Dear Marta,

In the model set out below, the ratio of the mean voltages $V_1$ and $V_2$ across the two electrode sheaths follows from the electrode areas $A_1$ and $A_2$ through a power law, and its exponent is fixed by the way ions cross the sheaths. Index 1 denotes the powered electrode, index 2 the grounded one. If the ion current density obeys $J_i=KV^a/s^b$, with $s$ the sheath thickness and $b>a>0$, then
\begin{equation}
\frac{V_1}{V_2}=\left(\frac{A_2}{A_1}\right)^{q},\qquad q=\frac{b}{b-a}.
\label{result}
\end{equation}
I derive this below, together with the values of $a$ and $b$ for three kinds of ion motion.

\textbf{Premises.}
\begin{enumerate}
\item The plasma is an equipotential, so the whole voltage between the electrodes drops across the two sheaths. Both sheaths are planar.
\item The ions are singly charged, with charge $e$ and mass $M$, and they respond to the time-averaged field. The mean space charge in a sheath is that of the ions alone. At the plasma edge of the sheath the mean field and the ion speed are set to zero, and no ions are created or lost inside the sheath.
\item The ion current density $J_i$ is the same at both electrodes. Both sheaths obey the same transport law with the same coefficient $K$.
\item The rf current through each sheath is displacement current, and each sheath acts as a linear capacitor $C_j=\kappa\varepsilon_0A_j/s_j$, where $s_j$ is the mean thickness and $\kappa$ is a number common to both sheaths.
\item A blocking capacitor in the supply line prevents a mean current. Each sheath voltage falls to zero once per rf period, which lets electrons reach the electrode and balance the ion charge. The contribution of these electron pulses to the rf current is left out.
\end{enumerate}

\textbf{The ion laws.} Let $x$ run from the plasma edge ($x=0$) to the electrode ($x=s$), and let $\Phi(x)$ be the mean potential drop from the edge to $x$, so that $\Phi(0)=0$ and $\Phi(s)=V$. The field pointing towards the electrode is $E=d\Phi/dx$. Since $J_i$ does not depend on $x$, the ion charge density is $J_i/u$, with $u(x)$ the ion speed, and Poisson's equation reads
\begin{equation}
\frac{dE}{dx}=\frac{J_i}{\varepsilon_0u}.
\label{poisson}
\end{equation}
The three cases differ in $u$.

\emph{Collisionless ions.} Energy conservation gives $u=(2e\Phi/M)^{1/2}$. Because $dE/dx=E\,dE/d\Phi$, equation (\ref{poisson}) integrates from the edge to
\begin{equation}
\frac{E^2}{2}=\frac{2J_i}{\varepsilon_0}\left(\frac{M}{2e}\right)^{1/2}\Phi^{1/2}.
\end{equation}
Take the square root, divide by $\Phi^{1/4}$ and integrate once more over the full sheath:
\begin{equation}
\frac{4}{3}V^{3/4}=2\left(\frac{J_i}{\varepsilon_0}\right)^{1/2}\left(\frac{M}{2e}\right)^{1/4}s.
\end{equation}
Squaring and solving for the current density gives the Child law,
\begin{equation}
J_i=\frac{4}{9}\,\varepsilon_0\left(\frac{2e}{M}\right)^{1/2}\frac{V^{3/2}}{s^2},
\label{child}
\end{equation}
so $a=3/2$ and $b=2$.

\emph{Constant ion mean free path.} Suppose that an ion starts from rest after each charge-exchange collision with cold gas, that the free paths $\ell$ are distributed as $e^{-\ell/\lambda}/\lambda$, and that $\lambda\ll s$, so that $E$ can be treated as constant during one flight. A flight of length $\ell$ lasts $(2M\ell/eE)^{1/2}$, and the mean duration is
\begin{equation}
\bar t=\int_0^\infty\frac{e^{-\ell/\lambda}}{\lambda}\left(\frac{2M\ell}{eE}\right)^{1/2}d\ell=\left(\frac{\pi M\lambda}{2eE}\right)^{1/2}.
\end{equation}
The drift speed is the mean distance divided by the mean time, $u=\lambda/\bar t=(2e\lambda E/\pi M)^{1/2}$. Equation (\ref{poisson}) becomes
\begin{equation}
E^{1/2}\frac{dE}{dx}=G,\qquad G=\frac{J_i}{\varepsilon_0}\left(\frac{\pi M}{2e\lambda}\right)^{1/2}.
\end{equation}
One integration gives $E=(3Gx/2)^{2/3}$, and a second gives $V=\frac{3}{5}(3G/2)^{2/3}s^{5/3}$. Solving for $G$ and restoring $J_i$, we obtain
\begin{equation}
J_i=\frac{2}{3}\left(\frac{5}{3}\right)^{3/2}\varepsilon_0\left(\frac{2e\lambda}{\pi M}\right)^{1/2}\frac{V^{3/2}}{s^{5/2}},
\label{mfp}
\end{equation}
so $a=3/2$ and $b=5/2$.

\emph{Constant mobility.} Here $u=\mu E$ with $\mu$ independent of the field. Then $E\,dE/dx=J_i/(\varepsilon_0\mu)$, hence $E=(2J_ix/\varepsilon_0\mu)^{1/2}$ and $V=\frac{2}{3}(2J_i/\varepsilon_0\mu)^{1/2}s^{3/2}$. Squaring gives
\begin{equation}
J_i=\frac{9}{8}\,\varepsilon_0\mu\,\frac{V^2}{s^3},
\label{mobility}
\end{equation}
so $a=2$ and $b=3$.

In each case $K$ contains constants of the ion and the gas alone. Equal $K$ in the two sheaths therefore means equal $M$ in the collisionless case, equal $\lambda/M$ for constant mean free path, and equal $\mu$ for constant mobility.

\textbf{The rf current.} Measure potentials from the grounded electrode. Let the powered electrode be at $U(t)=U_0+V_{\mathrm{rf}}\cos\omega t$, where $V_{\mathrm{rf}}$ is the amplitude at the electrode itself and $U_0$ the self-bias. Let $v_1(t)$ and $v_2(t)$ be the potential of the plasma relative to the powered and the grounded electrode. Then
\begin{equation}
v_2-v_1=U(t).
\label{loop}
\end{equation}
The current from the powered electrode into the plasma is $-C_1\,dv_1/dt$, and the current from the plasma to ground is $C_2\,dv_2/dt$. The same current flows through both sheaths, so
\begin{equation}
-C_1\frac{dv_1}{dt}=C_2\frac{dv_2}{dt}.
\label{continuity}
\end{equation}
Split each voltage into its mean $V_j$ and an oscillating part $\tilde v_j$ of zero mean. Equation (\ref{continuity}) gives $C_1\tilde v_1=-C_2\tilde v_2$, and the oscillating part of (\ref{loop}) is $\tilde v_2-\tilde v_1=V_{\mathrm{rf}}\cos\omega t$. The solution is
\begin{equation}
\tilde v_1=-\frac{C_2V_{\mathrm{rf}}}{C_1+C_2}\cos\omega t,\qquad
\tilde v_2=\frac{C_1V_{\mathrm{rf}}}{C_1+C_2}\cos\omega t.
\end{equation}
By premise 5 the smallest value of each $v_j(t)$ is zero, so the mean $V_j$ equals the amplitude of $\tilde v_j$. This yields three relations:
\begin{equation}
C_1V_1=C_2V_2,\qquad V_1+V_2=V_{\mathrm{rf}},\qquad U_0=V_2-V_1.
\label{three}
\end{equation}
The last one is the mean of (\ref{loop}). Inserting the capacitances into the first relation and cancelling $\kappa\varepsilon_0$ leaves
\begin{equation}
\frac{A_1V_1}{s_1}=\frac{A_2V_2}{s_2}.
\label{cap}
\end{equation}

\textbf{The exponent.} Equal ion current densities and equal $K$ give $V_1^a/s_1^b=V_2^a/s_2^b$, or
\begin{equation}
\frac{s_1}{s_2}=\left(\frac{V_1}{V_2}\right)^{a/b}.
\label{thickness}
\end{equation}
Write (\ref{cap}) as $(V_1/V_2)(s_2/s_1)=A_2/A_1$ and substitute (\ref{thickness}):
\begin{equation}
\left(\frac{V_1}{V_2}\right)^{1-a/b}=\frac{A_2}{A_1}.
\end{equation}
Since $b>a$, the exponent $1-a/b=(b-a)/b$ is positive. Raising both sides to the power $b/(b-a)$ gives (\ref{result}). The three ion laws then yield:

\begin{center}
\begin{tabular}{lccc}
Ion motion & $a$ & $b$ & $q$\\
\hline
Collisionless & $3/2$ & $2$ & $4$\\
Constant mean free path & $3/2$ & $5/2$ & $5/2$\\
Constant mobility & $2$ & $3$ & $3$
\end{tabular}
\end{center}

Because $a>0$, the exponent exceeds 1. The smaller electrode carries the larger sheath voltage, and the voltage ratio exceeds the area ratio. Two effects combine here. At equal thickness, the smaller capacitor would take a voltage larger by the area ratio. Equation (\ref{thickness}) makes the sheath with the larger voltage thicker as well, which lowers its capacitance further.

The area ratio $A_2/A_1$ is varied in the plot below, which shows the voltage ratio $V_1/V_2$ on logarithmic axes for the three ion laws and, for comparison, for sheaths of equal thickness. All the lines start from equal voltages at equal areas. The collisionless line rises most steeply, and even the line for constant mean free path, the flattest of the three ion laws, climbs well above the one for equal thickness.

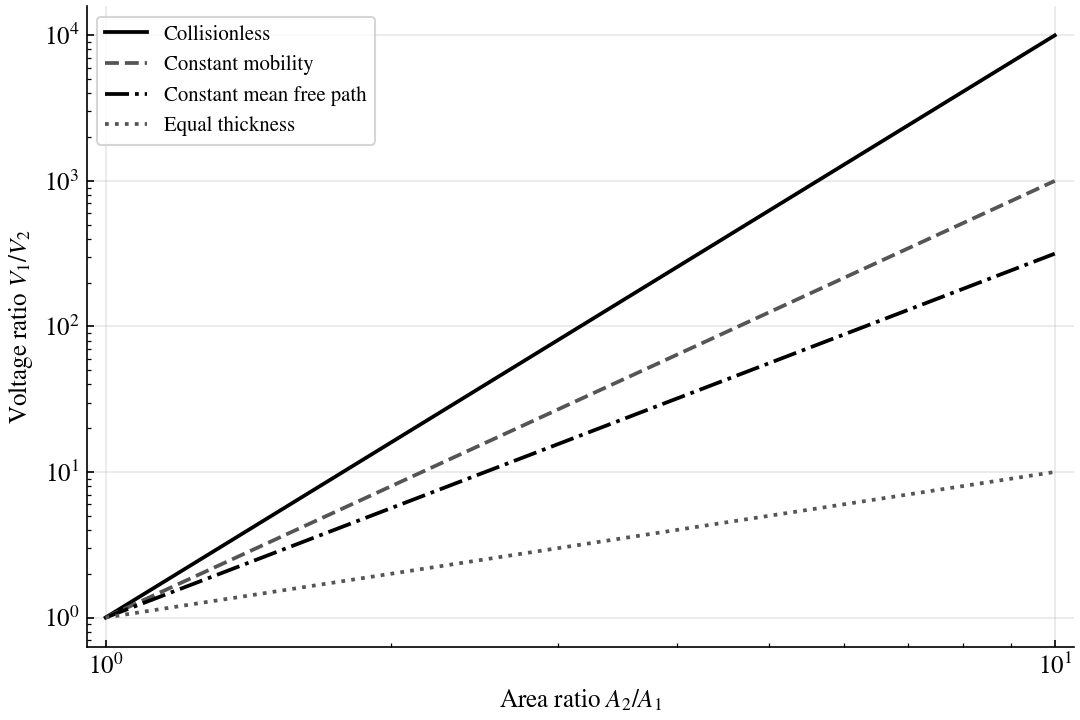

With $\rho=A_2/A_1$, the second relation in (\ref{three}) turns the ratio into separate voltages:
\begin{equation}
V_1=V_{\mathrm{rf}}\frac{\rho^q}{1+\rho^q},\qquad
V_2=\frac{V_{\mathrm{rf}}}{1+\rho^q}.
\label{split}
\end{equation}

\textbf{Your sputter-etch chamber.} Take a model of the argon-fed chamber with $\rho=$ 2, a drive frequency of 13.56 MHz and an rf amplitude of 1000 V at the powered electrode. The ions are Ar$^+$ of mass 39.95 amu. I assume an ion current density of 5 A/m$^2$ at both electrodes and an ion mean free path of 50 mm. The numbers that follow are those of this model.

I use the collisionless law, $q=4$, and check it against the thickness it predicts. The voltage ratio is $V_1/V_2=\rho^4=$ 16. Equation (\ref{split}) gives $V_1=$ 941 V and $V_2=$ 58.8 V, so the self-bias puts the powered electrode 882 V below ground on average. Solving (\ref{child}) for the thickness gives $s_1=$ 7.07 mm and $s_2=$ 0.883 mm. Both are less than one fifth of the assumed mean free path. With exponentially distributed free paths, a fraction $e^{-s_1/\lambda}=$ 0.868 of the ions crosses the thicker sheath without a collision.

The response to the mean field can be checked too. In the Child sheath $\Phi=V(x/s)^{4/3}$, so $u=u_s(x/s)^{2/3}$ with $u_s=[(2e/M)V]^{1/2}$, and the transit time is
\begin{equation}
\tau=\int_0^s\frac{dx}{u}=\frac{3s}{u_s}.
\end{equation}
This gives $\tau_1=$ 314 ns and $\tau_2=$ 157 ns, both longer than the rf period of 73.7 ns.

An ion that crosses without a collision gains the energy $eV_j$ in the mean field. In this model that is 941 eV at the powered electrode and 58.8 eV at the grounded surface: an area ratio of 2 produces an ion-energy ratio of 16.

With best regards,

Jonas